The stiffness of a solid can be found by timing a sound pulse: a transverse wave of speed $v$ in an isotropic material of density $\rho$ gives the shear modulus $G_m=\rho v^2$. The same modulus also leaves its mark on the atomic spacing of a metal embedded in that material.

Consider a long, round aluminium line bonded inside a wide elastic matrix and cooled by 100 K. A thick substrate fixes its length, and the matrix contracts thermally with the substrate. The aluminium would shrink by 0.21 % more than its surroundings, so it ends up in tension and pulls the wall inward by a fraction $c$ of the radius. The matrix resists with a stress $2G_mc$. In linear elasticity, the state of the line is the point in panel (a) where this resistance meets the falling black line.

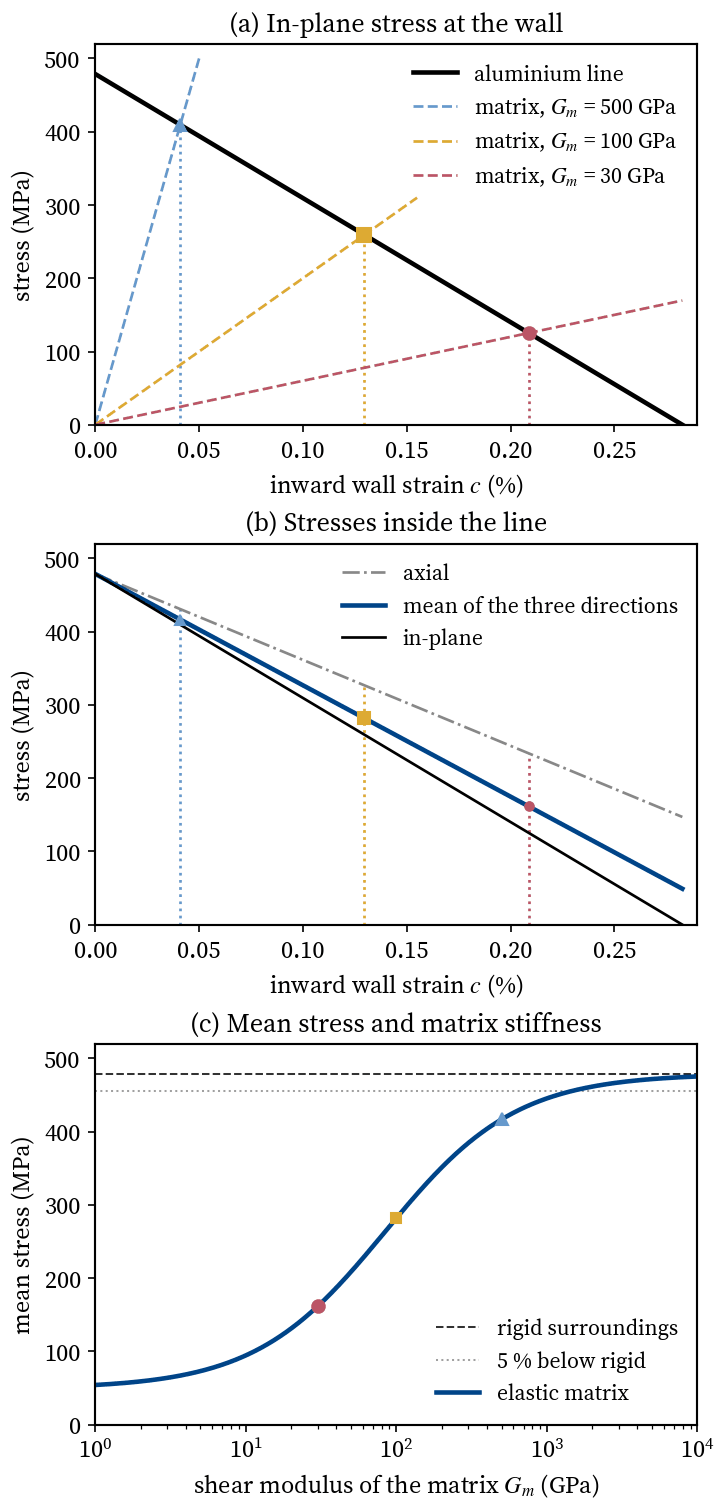

X-ray diffraction approaches that point from inside the metal. Lattice spacings along three perpendicular directions, compared with those of unstressed aluminium at the same temperature, give three elastic strains. Their sum is the elastic volume strain, and multiplying it by the bulk modulus, 76 GPa, gives the mean stress.

Take a volume strain of 0.30 % as an example. The mean stress is then 228 MPa. Find this height on the thick blue line in panel (b) and read $c$ below it. At the same $c$, the thin black line gives the in-plane stress $\sigma_\perp$, which is what the matrix must balance at the wall. Your two readings, with $c$ written as a plain fraction, should give

$$G_m=\frac{\sigma_\perp}{2c}\approx 60\ \text{GPa}.$$

Panel (c) makes the conversion in one step: go across at 228 MPa to the curve, then down. A modulus of the matrix has been obtained from spacings measured only in the metal, and a sound pulse through the matrix can test it.

The shape of the curve tells how sharp this test is. Let the volume strain be uncertain by 0.02 %, or about 15 MPa in mean stress. Around 228 MPa, a horizontal band of that half-width cuts the curve between roughly 50 and 70 GPa. Move the band up to 450 MPa and its two cuts lie more than a factor of three apart. The metal reports best on a matrix about as stiff as itself. The black line in (a) shows what "as stiff" means here: it drops by 479 MPa over a strain of 0.283 %, a slope of 169 GPa in magnitude. A matrix line has slope $2G_m$, so the two match near $G_m=85$ GPa, where the curve in (c) is steepest.

The conversion assumes that the aluminium has stayed elastic and free of voids. The gap between the axial and in-plane lines in (b) is the stress that drives slip. If the metal has yielded, its mean stress is lower, and the diffraction route makes the matrix appear softer than the sound pulse does.